# Field acceleration and curvature of multiphonon capture

## Statement

In multiphonon capture a carrier passes from the channel of a transistor to a trap in the gate dielectric, and the atoms around the trap move to new rest positions. The model rests on five premises.

1. **Two states.** In state 1 the carrier occupies a single level at the channel–dielectric interface and the trap is empty. In state 2 the carrier occupies the trap.

2. **Equal parabolas.** The atoms move along one dimensionless coordinate $z$, scaled so that they rest at $z=0$ in state 1 and at $z=1$ in state 2. The total energies of the two states have the same curvature:
$$U_1(z)=E_R z^2,\qquad U_2(z)=D+E_R(z-1)^2. \tag{1}$$
The relaxation energy $E_R>0$ is the energy released in state 2 when $z$ moves from 0 to 1. The level offset $D$ is the height of the second minimum above the first, so it is positive when capture costs energy.

3. **Classical motion and weak coupling.** The coordinate $z$ is classical and in thermal equilibrium at temperature $T$ in the well of the initial state. Transitions occur at fixed $z$, at the rate given by Fermi's golden rule. The matrix element $V$ depends on neither $z$ nor the field.

4. **Uniform field.** The trap lies at a distance $x$ from the interface. The field $F$ in the dielectric is uniform and excludes the carrier's own field. It counts as positive when its force on the carrier points from the interface toward the trap. It changes the electrostatic energy of the carrier and nothing else. The zero-field offset $D_0$, the energy $E_R$ and the depth $x$ are constants.

5. **Bounded offset.** The field is such that $|D|<E_R$.

Here $q>0$ is the elementary charge and $k$ is Boltzmann's constant. With the sign convention of premise 4 the same formulas serve for electrons and holes. The capture time $\tau_c$ is the inverse of the rate from state 1 to state 2, and the emission time $\tau_e$ is the inverse of the reverse rate. Field derivatives are taken at fixed $T$, and the unit of time under a logarithm drops out of them.

**Result.** Under these premises the offset is $D=D_0-qFx$, and

$$\frac{d\ln\tau_c}{dF}=-\frac{qx}{2kT}\left(1+\frac{D}{E_R}\right), \tag{2}$$

$$\frac{d^2\ln\tau_c}{dF^2}=\frac{(qx)^2}{2E_RkT}. \tag{3}$$

We call $\gamma_c=-d\ln\tau_c/dF$ the **field acceleration** and $\kappa=d^2\ln\tau_c/dF^2$ the **curvature**. The acceleration lies between 0 and $qx/kT$ and falls linearly as the field rises. The curvature is positive and independent of both $F$ and $D_0$. A straight line in $\ln\tau_c$ against $F$, drawn through two stress fields, therefore underestimates the capture time at a lower field.

## Problem 1. The crossing point and the barriers

Show that the parabolas (1) cross at the single point

$$z_\times=\frac12\left(1+\frac{D}{E_R}\right), \tag{4}$$

and that this point lies above the first and the second minimum by

$$E_c=\frac{(E_R+D)^2}{4E_R},\qquad E_e=\frac{(E_R-D)^2}{4E_R}, \tag{5}$$

respectively. Find the geometric meaning of premise 5 and the response of $E_c$ to a change of $D$.

**Solution.** Define the gap $G(z)=U_2(z)-U_1(z)$, the energy needed to transfer the carrier with the atoms held fixed. The terms in $z^2$ cancel because the curvatures are equal:

$$G(z)=E_R+D-2E_Rz. \tag{6}$$

This linear function has one zero, which is (4). The capture barrier is the height of the crossing above the first minimum,

$$E_c=U_1(z_\times)=E_Rz_\times^2=\frac{(E_R+D)^2}{4E_R}.$$

The emission barrier is its height above the second minimum,

$$E_e=U_2(z_\times)-D=E_R(1-z_\times)^2=\frac{(E_R-D)^2}{4E_R}.$$

Subtraction gives $E_c-E_e=D$. At $D=0$ both barriers equal $E_R/4$.

By (4), the condition $|D|<E_R$ is equivalent to $0<z_\times<1$. Premise 5 thus says that the crossing lies between the two minima. Differentiating the capture barrier gives

$$\frac{dE_c}{dD}=\frac{E_R+D}{2E_R}=z_\times. \tag{7}$$

A small shift of the second parabola changes the capture barrier by the fraction $z_\times$ of that shift.

## Problem 2. The capture and emission times

Show that

$$\tau_c=\tau_0\,e^{E_c/kT},\qquad \tau_e=\tau_0\,e^{E_e/kT},\qquad \tau_0=\frac{\hbar\sqrt{4\pi E_RkT}}{2\pi|V|^2}, \tag{8}$$

so that the prefactor does not contain $D$. Find also the thermal distribution of the gap in state 1.

**Solution.** By premise 3, the coordinate in state 1 has the normalised Boltzmann density

$$p_1(z)=\sqrt{\frac{E_R}{\pi kT}}\;e^{-E_Rz^2/kT}.$$

At fixed $z$ the golden rule gives the rate $(2\pi/\hbar)|V|^2\,\delta(G(z))$, in which the delta function expresses energy conservation. The capture rate is the thermal average of this rate:

$$\frac1{\tau_c}=\frac{2\pi}{\hbar}|V|^2\int_{-\infty}^{\infty}p_1(z)\,\delta\big(G(z)\big)\,dz.$$

By (6) the slope of $G$ has magnitude $2E_R$, so $\delta(G)=\delta(z-z_\times)/2E_R$. The integral is then $p_1(z_\times)/2E_R$, and with $E_Rz_\times^2=E_c$,

$$\frac1{\tau_c}=\frac{2\pi}{\hbar}\,\frac{|V|^2}{\sqrt{4\pi E_RkT}}\,\exp\left[-\frac{(E_R+D)^2}{4E_RkT}\right]. \tag{9}$$

For emission the density is $p_2(z)=p_1(z-1)$ and the delta function is the same. The integral becomes $p_1(z_\times-1)/2E_R$, which replaces $E_c$ by $E_e$ and leaves the prefactor unchanged. This proves (8).

Since $E_c-E_e=D$, the two times obey

$$\frac{\tau_c}{\tau_e}=e^{D/kT}. \tag{10}$$

In the stationary state the probabilities $P_1$ and $P_2$ of the two states satisfy $P_1/\tau_c=P_2/\tau_e$. Hence $P_2/P_1=e^{-D/kT}$, the Boltzmann ratio for two wells of equal width.

The density $p_1$ is a Gaussian with mean zero and variance $kT/2E_R$. The gap (6) is linear in $z$, so it too is Gaussian, with mean $E_R+D$ and variance

$$\sigma^2=(2E_R)^2\,\frac{kT}{2E_R}=2E_RkT. \tag{11}$$

Equation (9) is $(2\pi/\hbar)|V|^2$ times the value of this Gaussian at $G=0$. A change of $D$ shifts the distribution of the gap and preserves its width.

## Problem 3. Field acceleration and curvature

Show that $D=D_0-qFx$, and prove (2) and (3). Show further that

$$\ln\frac{\tau_c}{\tau_0}=\frac{\kappa}{2}\,(F_*-F)^2,\qquad F_*=\frac{D_0+E_R}{qx}, \tag{12}$$

and find the window of fields that premise 5 allows.

**Solution.** The field exerts the force $qF$ on the carrier in the direction of the trap. Over the distance $x$ this force does the work $qFx$, which lowers state 2 relative to state 1. Therefore

$$D=D_0-qFx,\qquad \frac{dD}{dF}=-qx.$$

By (8), $\ln\tau_c=\ln\tau_0+E_c/kT$, and by premises 3 and 4 the prefactor $\tau_0$ is independent of $F$. The chain rule and (7) give

$$\frac{d\ln\tau_c}{dF}=\frac1{kT}\,\frac{dE_c}{dD}\,\frac{dD}{dF}=-\frac{qx}{kT}\,z_\times. \tag{13}$$

Inserting (4) yields (2). Because $0<z_\times<1$, the acceleration obeys $0<\gamma_c<qx/kT$. At zero offset it takes the middle value $qx/2kT$.

The field also moves the crossing. By (4), $dz_\times/dF=-qx/2E_R$, so a rising field draws the crossing toward the first minimum. Differentiating (13) gives

$$\frac{d^2\ln\tau_c}{dF^2}=-\frac{qx}{kT}\left(-\frac{qx}{2E_R}\right)=\frac{(qx)^2}{2E_RkT},$$

which is (3). The curvature is positive because each further increment of field lowers the barrier by a smaller fraction $z_\times$ of the level shift. With (11) it can be written $\kappa=(qx/\sigma)^2$. Thus $\kappa^{-1/2}$ is the field that shifts the mean gap by one standard deviation.

To obtain (12), write $E_R+D=qx(F_*-F)$ and substitute this in $E_c/kT$:

$$\frac{E_c}{kT}=\frac{(qx)^2(F_*-F)^2}{4E_RkT}=\frac{\kappa}{2}(F_*-F)^2.$$

The logarithm of the capture time is a parabola in $F$, so its third and higher derivatives vanish. The acceleration is

$$\gamma_c=\kappa\,(F_*-F). \tag{14}$$

The offset equals $-E_R$ at $F=F_*$, where the capture barrier and the acceleration both vanish. It equals $+E_R$ at $F=(D_0-E_R)/qx$. Premise 5 therefore holds in the window

$$\frac{D_0-E_R}{qx}<F<\frac{D_0+E_R}{qx}. \tag{15}$$

## Problem 4. Trap parameters from slopes and curvature

Define the emission slope $\gamma_e=+\,d\ln\tau_e/dF$. Show that $\gamma_c$, $\gamma_e$ and $\kappa$ at one field determine the trap parameters through

$$x=\frac{kT}{q}(\gamma_c+\gamma_e),\qquad E_R=\frac{kT(\gamma_c+\gamma_e)^2}{2\kappa},\qquad D=E_R\,\frac{\gamma_c-\gamma_e}{\gamma_c+\gamma_e}. \tag{16}$$

Show also that capture times by themselves do not determine $x$ when $E_R$, $D_0$ and $V$ are unknown.

**Solution.** By (10), $\ln\tau_e=\ln\tau_c-D/kT$. One derivative gives $\gamma_e=-\gamma_c+qx/kT$, that is,

$$\gamma_e=\frac{qx}{2kT}\left(1-\frac{D}{E_R}\right),\qquad \gamma_c+\gamma_e=\frac{qx}{kT}. \tag{17}$$

Inside the window (15) both slopes are positive, so a rising field shortens the capture time and lengthens the emission time. Since $D$ is linear in $F$, a second derivative shows that $\ln\tau_e$ has the same curvature $\kappa$ as $\ln\tau_c$.

The sum in (17) is the first relation of (16). Substituting $qx=kT(\gamma_c+\gamma_e)$ in (3) and solving for $E_R$ gives the second. The difference of the slopes is $\gamma_c-\gamma_e=(qx/kT)(D/E_R)$, and division by their sum gives the third.

By (12), the function $\tau_c(F)$ is fixed by the three quantities $\tau_0$, $\kappa$ and $F_*$, whereas the model has four parameters. For a number $s>0$, make the replacements

$$x\to sx,\qquad E_R\to s^2E_R,\qquad E_R+D_0\to s(E_R+D_0),\qquad |V|^2\to s|V|^2.$$

They leave $\kappa\propto x^2/E_R$, $F_*\propto(E_R+D_0)/x$ and $\tau_0\propto\sqrt{E_R}/|V|^2$ unchanged. For $s$ close enough to 1, any given closed interval of fields inside the window stays inside it. Traps at different depths can therefore have the same capture time throughout that interval. Their emission slopes differ, by (17).

## Problem 5. Projection from stress fields

Let all fields lie in the window (15). Show that the acceleration factor between two fields $F_1<F_2$ is

$$\frac{\tau_c(F_1)}{\tau_c(F_2)}=\exp\left[\gamma_c\!\left(\tfrac{F_1+F_2}{2}\right)(F_2-F_1)\right], \tag{18}$$

where $\gamma_c$ is evaluated at the midpoint. Let $\tau_{\rm lin}(F)$ be the projection whose logarithm is the straight line through the values of $\ln\tau_c$ at $F_1$ and $F_2$. Show that

$$\frac{\tau_c(F)}{\tau_{\rm lin}(F)}=\exp\left[\frac{\kappa}{2}(F-F_1)(F-F_2)\right]. \tag{19}$$

Then find $\gamma_c$ and $\kappa$ from capture times at three equally spaced fields.

**Solution.** Factorising the difference of two squares in (12) gives

$$\ln\frac{\tau_c(F_1)}{\tau_c(F_2)}=\kappa\left(F_*-\frac{F_1+F_2}{2}\right)(F_2-F_1).$$

By (14) the coefficient of $F_2-F_1$ is the acceleration at the midpoint, which proves (18).

The difference $\ln\tau_c-\ln\tau_{\rm lin}$ is a quadratic polynomial in $F$. Its leading coefficient is $\kappa/2$, since the straight line has no quadratic term, and it vanishes at $F_1$ and $F_2$. These three facts fix it as the exponent in (19).

For an operating field $F<F_1$ both brackets in (19) are negative, so $\tau_c>\tau_{\rm lin}$. The straight line then predicts capture too early. The correction factor contains neither $D_0$ nor $V$.

For a field step $\Delta$, the Taylor series of the parabola ends at second order:

$$\ln\tau_c(F\pm\Delta)=\ln\tau_c(F)\mp\gamma_c\Delta+\frac{\kappa}{2}\Delta^2.$$

The difference and the sum of these two equations give

$$\gamma_c(F)=\frac1{2\Delta}\ln\frac{\tau_c(F-\Delta)}{\tau_c(F+\Delta)},\qquad \kappa=\frac1{\Delta^2}\ln\frac{\tau_c(F-\Delta)\,\tau_c(F+\Delta)}{\tau_c(F)^2}. \tag{20}$$

The logarithm of the emission time is a parabola too, so $\gamma_e(F)=(2\Delta)^{-1}\ln[\tau_e(F+\Delta)/\tau_e(F-\Delta)]$.

The three logarithms enter the formula for $\kappa$ with the weights $1$, $-2$ and $1$. If each is in error by at most $\varepsilon$, the estimate of $\kappa$ is in error by at most $4\varepsilon/\Delta^2$. The estimate is therefore certain to be positive when $\varepsilon<\kappa\Delta^2/4$.

## Problem 6. A prefactor that depends on the field

Change premise 3 in one respect: for $F>0$ let $|V|^2\propto F^m$ with a constant $m>0$. Mark the resulting slopes and curvature with a tilde. Show that the depth obtained from (16) is unchanged, while the relaxation energy obtained from it becomes

$$\tilde E_R=\frac{E_R}{1+m/(\kappa F^2)}. \tag{21}$$

**Solution.** The derivation of (8) was made at a fixed field, so it still holds, now with $\tau_0\propto F^{-m}$. Both $\ln\tau_c$ and $\ln\tau_e$ gain the term $-m\ln F$, up to a constant. Differentiation gives

$$\tilde\gamma_c=\gamma_c+\frac mF,\qquad \tilde\gamma_e=\gamma_e-\frac mF,\qquad \tilde\kappa=\kappa+\frac m{F^2}. \tag{22}$$

The added terms cancel in the sum of the slopes, so the first relation of (16) still returns $x$. The second returns $E_R\,\kappa/\tilde\kappa$, which is (21).

The relative change of the acceleration is $m/(\gamma_cF)$, and that of the curvature is $m/(\kappa F^2)$. By (14), the second divided by the first is $(F_*-F)/F$. For $0<F<F_*/2$ the prefactor thus changes the curvature by a larger fraction than it changes the acceleration.

## Problem 7. A model trap in SiON

A model trap in a SiON gate dielectric lies at the depth $x$ = 0.6 nm from the channel interface, at $T$ = 400 K. Assume a relaxation energy $E_R$ = 2.5 eV, a zero-field offset $D_0$ = 0.5 eV and a constant coupling $|V|$ = 0.1 meV. All the results below belong to this model.

(a) Find the curvature, the acceleration at zero offset and the window of fields.

(b) Tabulate the offset, the barrier, the acceleration and both times at 4, 6, 8 and 10 MV/cm.

(c) Recover the trap parameters from the times at the three highest fields.

(d) Find the effect at 8 MV/cm of a field-dependent coupling with the assumed exponent $m$ = 1.

(e) With constant coupling, project the capture time from the stress fields $F_1$ = 8 MV/cm and $F_2$ = 10 MV/cm to an operating field of 4 MV/cm.

**Solution.**

(a) The thermal energy is $kT$ = 34.5 meV, and each MV/cm of field lowers the offset by 60 meV. By (11) the standard deviation of the gap is $\sigma$ = 0.415 eV. Equations (2) and (3) give

- at zero offset, $\gamma_c=qx/2kT$ = 0.870 cm/MV;
- at every field in the window, $\kappa$ = 0.0209 cm²/MV².

Neither value depends on $D_0$ or $V$. The offset vanishes at $F=D_0/qx$ = 8.33 MV/cm. The window (15) extends from −33.3 to 50 MV/cm and contains all four fields.

(b) Equation (8) gives $\tau_0$ = 10.9 ns. The table follows from $D=D_0-qFx$ together with (5), (2) and (8).

| $F$ (MV/cm) | $D$ (eV) | $E_c$ (eV) | $\gamma_c$ (cm/MV) | $\tau_c$ (s) | $\tau_e$ (s) |
|---|---|---|---|---|---|
| 4 | 0.26 | 0.762 | 0.961 | 43.2 | 0.0229 |
| 6 | 0.14 | 0.697 | 0.919 | 6.59 | 0.113 |
| 8 | 0.02 | 0.635 | 0.877 | 1.09 | 0.612 |
| 10 | -0.10 | 0.576 | 0.836 | 0.197 | 3.59 |

From the lowest to the highest field the capture time shortens by a factor of 219. Over the same interval the acceleration falls by 0.125 cm/MV, which is $\kappa$ times the width of the interval.

(c) Apply (20) and its counterpart for emission to the unrounded times, with $F$ = 8 MV/cm and $\Delta$ = 2 MV/cm. This gives $\gamma_c$ = 0.877 cm/MV, $\gamma_e$ = 0.863 cm/MV and $\kappa$ = 0.0209 cm²/MV². Equation (16) then returns $x$ = 0.600 nm, $E_R$ = 2.50 eV and $D$ = 0.02 eV, the values of the model at that field.

The second difference of $\ln\tau_c$ is $\kappa\Delta^2$ = 0.0836. Its sign is certain to come out right if each logarithm is in error by less than 0.0209.

(d) By (22) the acceleration rises by 14.2 % and the curvature by 74.8 %. Equation (16) still returns the true depth, but by (21) it returns the apparent relaxation energy $\tilde E_R$ = 1.43 eV.

(e) By (18) the straight line through the two stress points falls at the rate of the midpoint acceleration, 0.856 cm/MV. Extended to 4 MV/cm, it gives $\tau_{\rm lin}$ = 33.6 s. The curvature factor (19) is 1.28, and the product of the two is the capture time at the operating field, $\tau_c$ = 43.2 s, in agreement with the table. The straight-line projection falls short of this time by 22.2 %.

How does the error of the straight line grow as the field moves away from the stress fields? The plot shows $\tau_c$ of the model trap at $T$ = 400 K with constant coupling, together with the projection $\tau_{\rm lin}$ through $F_1$ = 8 MV/cm and $F_2$ = 10 MV/cm. The two nearly coincide between the stress fields, but below $F_1$ the parabola rises ever further above the line, by the factor 1.28 at the operating field and 2.31 at zero field, as (19) requires.

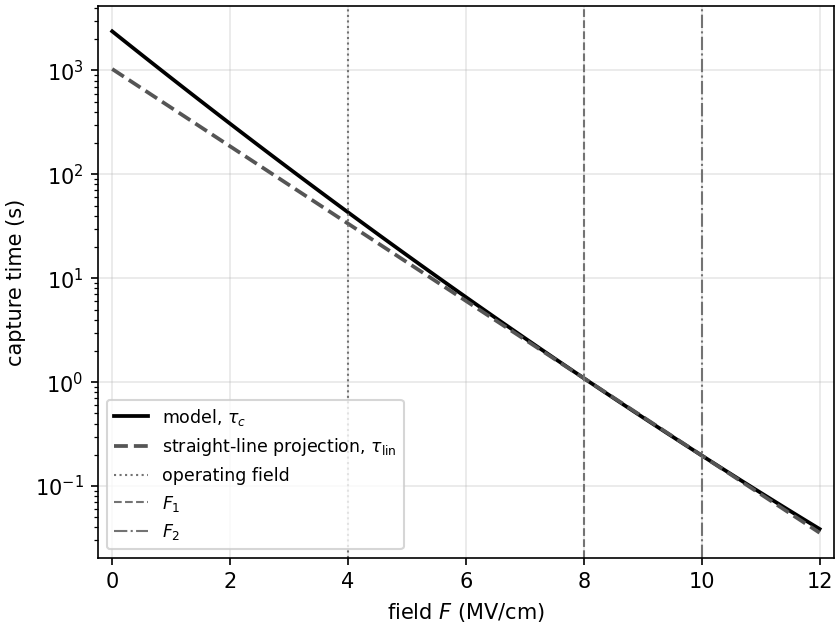

